Q: How does a kicked quantum rotor become an Anderson model, and what is its localisation length?

I want to describe Cs atoms kicked periodically by a standing wave. I have read that the Floquet states obey a tight-binding equation

T_n u_n + Σ_r W_r u_(n+r) = 0,

and that for tan(V/2) = κ cos θ − E the inverse localisation length γ satisfies

2κ cosh γ = √(1+(E−κ)²) + √(1+(E+κ)²).

Where do both statements come from? The kinetic energy is quadratic in n, so my phases are pseudo-random and not independent. Does the formula for γ survive that?

A: It does. The average behind the formula needs one common uniform phase, not independent phases.

PREMISES AND CONVENTIONS

The Hamiltonian is H = p²/2M + ħV(θ) Σ_m δ(t − mτ), with θ = 2k_L x and V real, smooth and 2π-periodic. V never equals an odd multiple of π, so tan(V/2) is finite. The kicks conserve the quasimomentum β, and the momenta are 2ħk_L(n+β) with integer n. Hence

E_n τ/ħ = μ(n+β)²/2,  μ = 4ħk_L²τ/M.

E without an index is a dimensionless parameter of the kick, and κ > 0.

STEP 1. FROM KICKS TO A LATTICE

Let ψ⁻ and ψ⁺ be a Floquet state just before and just after a kick, with the common factor exp(iβθ) removed. The kick gives ψ⁺ = exp(−iV) ψ⁻. Free flight, followed by the Floquet condition with quasienergy ε, gives

exp(−iE_nτ/ħ) ψ⁺_n = exp(−iετ/ħ) ψ⁻_n,

so ψ⁻_n = exp(2iφ_n) ψ⁺_n, with φ_n = (ε − E_n)τ/2ħ.

Put W(θ) = −tan(V(θ)/2). Then exp(−iV) = (1+iW)/(1−iW), and u = (ψ⁺+ψ⁻)/2 satisfies

ψ⁺ = (1+iW)u,  ψ⁻ = (1−iW)u.

Let P be the diagonal matrix of the factors exp(2iφ_n), and T that of T_n = tan φ_n. Take ε such that no factor equals −1. The flight condition reads [(1−iW) − P(1+iW)]u = 0. Since 1−P = −i(1+P)T, the bracket is −i(1+P)(T+W). The factor 1+P is invertible, so (T+W)u = 0. In components,

T_n u_n + Σ_r W_r u_(n+r) = 0,  W_r = (1/2π) ∫₀^2π W(θ) exp(irθ) dθ.

This is a lattice in momentum space with site energies T_n and hopping amplitudes W_r.

STEP 2. THE NEAREST-NEIGHBOUR KICK

For tan(V/2) = κ cos θ − E we have W = E − κ cos θ, so W_0 = E, W_(±1) = −κ/2, and all other W_r vanish. Therefore

u_(n+1) = (2/κ)(E+T_n)u_n − u_(n−1).  (1)

Start from u_0 = sin χ, u_1 = cos χ with −π/2 < χ < π/2. We need the growth rate of √(u_N² + u_(N+1)²).

STEP 3. AN EXACT PHASE AVERAGE

Write φ_n = y + b_n, where y is common to all sites and the b_n are arbitrary fixed real numbers. With z = exp(2iy) and z_n = z exp(2ib_n),

T_n = i(1−z_n)/(1+z_n).

Real y means |z| = 1. Now continue to |z| < 1. There

Im T_n = (1−|z_n|²)/|1+z_n|² > 0.

The ratio R_n = u_(n+1)/u_n obeys R_n = (2/κ)(E+T_n) − 1/R_(n−1). The first step has the real value 1/R_0 = tan χ, so Im R_1 > 0. If Im R_(n−1) > 0, then −1/R_(n−1) also has a positive imaginary part. By induction Im R_n > 0 for all n ≥ 1, and no u_n with n ≥ 1 vanishes.

Define F_N = u_(N+1) + i u_N = u_N(R_N + i). It has two properties:

• For real y the u_n are real, so |F_N| = √(u_N² + u_(N+1)²).
• For |z| < 1 it has no zero, because R_N ≠ −i.

F_N is a polynomial in z divided by the product of the factors 1+z_n. All zeros and poles a therefore have |a| ≥ 1, and F_N(z) is F_N(0) times factors (1−z/a)^(±1). The mean of ln|1−z/a| over the unit circle is zero for |a| ≥ 1 (Jensen's formula). Hence, for every N,

⟨ln √(u_N² + u_(N+1)²)⟩_y = ln|F_N(0)|.  (2)

At z = 0 every T_n equals i, so the b_n have dropped out.

STEP 4. THE GROWTH RATE

With T_n = i, equation (1) has constant coefficients. Its solutions are exp(±nζ), where

κ cosh ζ = E + i,  ζ = γ + iη,  γ ≥ 0.

If γ were zero, cosh ζ = cos η would be real, which contradicts the imaginary part i. So γ > 0. Since cosh ζ is not real, exp(−ζ) is not real either. The real starting ratio therefore differs from that of the purely decaying solution, and the growing solution is present. Its contribution to F_N(0) is proportional to exp(Nζ)(exp(ζ)+i), which is nonzero because |exp ζ| > 1. Thus (1/N) ln|F_N(0)| → γ.

To find γ explicitly, use |cosh ζ − 1| = 2|sinh(ζ/2)|² and |cosh ζ + 1| = 2|cosh(ζ/2)|²:

|E+i−κ| + |E+i+κ| = 2κ[|sinh(ζ/2)|² + |cosh(ζ/2)|²] = 2κ cosh γ.

Writing out the moduli on the left gives

2κ cosh γ = √(1+(E−κ)²) + √(1+(E+κ)²).  (3)

For E = 0 this reduces to sinh γ = 1/κ.

STEP 5. FROM THE AVERAGE TO A GIVEN QUADRATIC ROTOR

For the rotor,

φ_n = y + nx − μn²/4,  x = −μβ/2,  y = ετ/2ħ − μβ²/4.

Moving one site along the lattice maps (x, y) to (x − μ/2, y + x − μ/4), modulo π. This skew shift is ergodic when μ/2π is irrational (Furstenberg).

Equation (1) multiplies the vector (u_(n−1), u_n) by a matrix A_n of determinant 1, and ln‖A_n‖ is integrable over the phases because the singularities of tan enter logarithmically. Oseledets' theorem then supplies a single rate L ≥ 0. For almost every (x, y), the vector grows at rate L for every starting direction, except for one direction if L > 0. So the rate is L for almost every χ.

It remains to show L = γ. For a unit starting vector, the logarithm of its length after N steps is bounded in magnitude by Σ ln‖A_n‖, since ‖A_n⁻¹‖ = ‖A_n‖. Divided by N, these sums converge in mean by the ergodic theorem, so limit and average may be exchanged. Averaging over x, y and χ and using (2) gives L = γ.

Two other cases follow from the same argument:

• Independent uniform phases (Lloyd model): their distribution is unchanged by a common shift y, and the sequence is ergodic, so (3) holds.
• E_n linear in n (Maryland model): φ_n = y + nx, and (3) holds when x/π is irrational.

The reflection n → −n changes x to −x and leaves the form of φ_n intact, so the rate is the same on both sides.

Define the localisation length as ξ = 1/γ, in lattice sites. A Floquet state that decays at this typical rate has the envelope exp(−|n|/ξ). The rate is proved here for almost every ε and β; that a particular Floquet state shares it is a premise.

κ is varied along the horizontal axis of the plot, which shows ξ from equation (3) with E held fixed at 0, 3 and 6. The localisation length grows with κ on every curve, and at a given κ it is shorter for larger E. For E = 6 it stays at a few sites or less until κ is comparable with E, and then rises steeply.

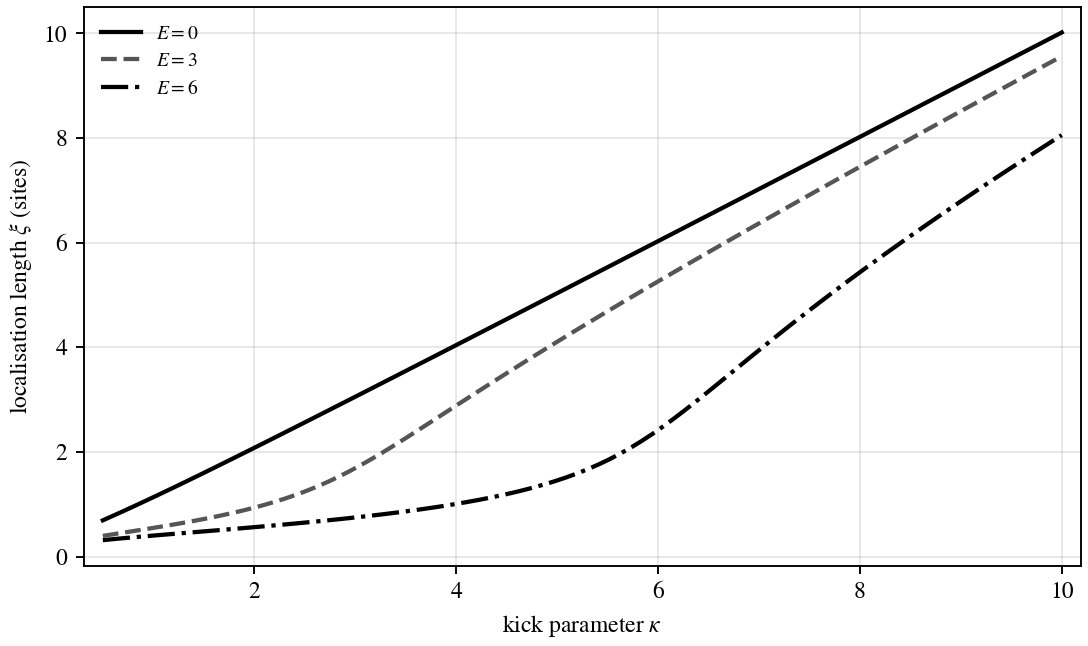

NUMERICAL ILLUSTRATION: Cs ATOMS

Take M = 132.905 amu and a standing wave made from light of wavelength 850 nm, so k_L = 2π/wavelength. To make μ/2π irrational, choose μ = π(√5−1) = 3.88. The kick period is then

τ = μM/(4ħk_L²) = 37.2 µs.

For the kick profile V = 2 arctan(κ cos θ − E), take the assumed model parameters κ = 5 and E = 1. The kick phase V runs from −2.81 to 2.65 rad, inside (−π, π) as required. Equation (3) gives

cosh γ = 1.0206
γ = 0.203
ξ = 1/γ = 4.94 sites.

One site is a momentum step 2ħk_L, or a velocity step of 7.06 mm/s for this mass. The amplitude envelope of such a Floquet state therefore falls by a factor e over a velocity interval of

ξ · 2ħk_L/M = 34.9 mm/s.